Appendix: Complete solute trapping in a two-population model

Premises and conventions

A planar crystal front moves at constant speed V > 0 in the +x direction into a melt with dilute solute. C is solute number per volume, the host density is the same in both phases, and the crystal has no diffusion. The partition coefficient is k = C_S/C_L, with both concentrations taken at the front, and 0 < k_e < 1 is its equilibrium value.

The melt holds two solute populations, r moving at +V_b and l moving at −V_b. Each changes direction at rate 1/(2t_r):

∂r/∂t + V_b ∂r/∂x = −(r − l)/(2t_r)
∂l/∂t − V_b ∂l/∂x = (r − l)/(2t_r)

With C = r + l and J = V_b(r − l), the sum and difference are

∂C/∂t + ∂J/∂x = 0
t_r ∂J/∂t + J = −D ∂C/∂x, D = V_b²t_r.

This is the relaxing-flux law with V_b = √(D/t_r).

Steady melt

Let z = x − Vt, let a prime denote d/dz, and let ψ = 1 − V²/V_b². Conservation gives J′ = VC′. The flux law then becomes

J = −(D − t_rV²)C′ = −DψC′.

No flux exists in the crystal, so solute balance across the front gives J = V(C − C_S) in the melt. For V ≠ V_b, therefore,

C = C_S + (C_L − C_S) exp[−Vz/(Dψ)], z ≥ 0.

Below V_b: one interface bond

The closure is a single exchange bond of length λ, whose transport coefficient is the steady melt value Dψ. With V_D = D/λ,

V(C_L − C_S) = V_Dψ(C_S − k_eC_L).

At V = 0 this gives C_S = k_eC_L. Solving for C_S/C_L gives

k = [k_eψ + V/V_D]/[ψ + V/V_D], 0 < V < V_b,
1 − k = (1 − k_e)ψ/[ψ + V/V_D].

Hence k < 1 below V_b, and k → 1 as V → V_b.

At and above V_b

At V = V_b, ψ = 0 gives J = 0, so C_L = C_S. For V > V_b, ψ is negative and the exponential grows with z. A bounded melt concentration requires its amplitude C_L − C_S to vanish. Thus k = 1 for every V ≥ V_b, without use of the bond law.

Numbers for a model of Sn in Si

The assumed parameters are k_e = 0.02, D = 2 × 10⁻⁸ m²/s, t_r = 8 × 10⁻¹¹ s and λ = 1 nm. They give V_b = 15.8 m/s and V_D = 20 m/s. The last column sets t_r = 0 at the same D and λ.

V (m/s) | ψ | k, relaxing flux | k, t_r = 0
12 | 0.424 | 0.594 | 0.388
18 | −0.296 | 1 | 0.484

At 12 m/s, the fraction of melt solute at the front that moves forward is

r/C_L = ½[1 + V(1 − k)/V_b] = 0.654.

The capture balance (V_b + V)l − (V_b − V)r = VC_S then returns k = 0.594, the value in the table.

The plot below shows k against V for the relaxing flux with t_r = 8 × 10⁻¹¹ s and for t_r = 0, both at k_e = 0.02, D = 2 × 10⁻⁸ m²/s and λ = 1 nm. The two curves start together at k_e, but the relaxing-flux curve climbs to k = 1 at V_b and stays there, while the t_r = 0 curve passes V_b without a break and remains below 1.

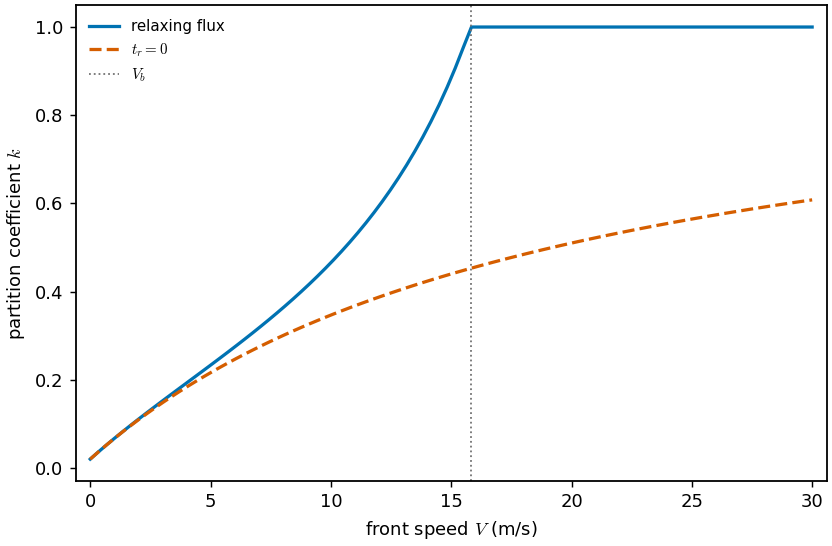

Comparison with the general statement

The two populations obey the relaxing-flux law identically, and the bond supplies the continuous-growth exchange. The model therefore reproduces

k = [k_e(1 − V²/V_b²) + V/V_D]/[1 − V²/V_b² + V/V_D] for V < V_b,
k = 1 for V ≥ V_b.

For t_r → 0 at fixed D, V_b → ∞ and the first line becomes k = (k_e + V/V_D)/(1 + V/V_D), which is below 1 at every finite V. Within these premises, flux relaxation moves complete trapping from infinite speed to V_b.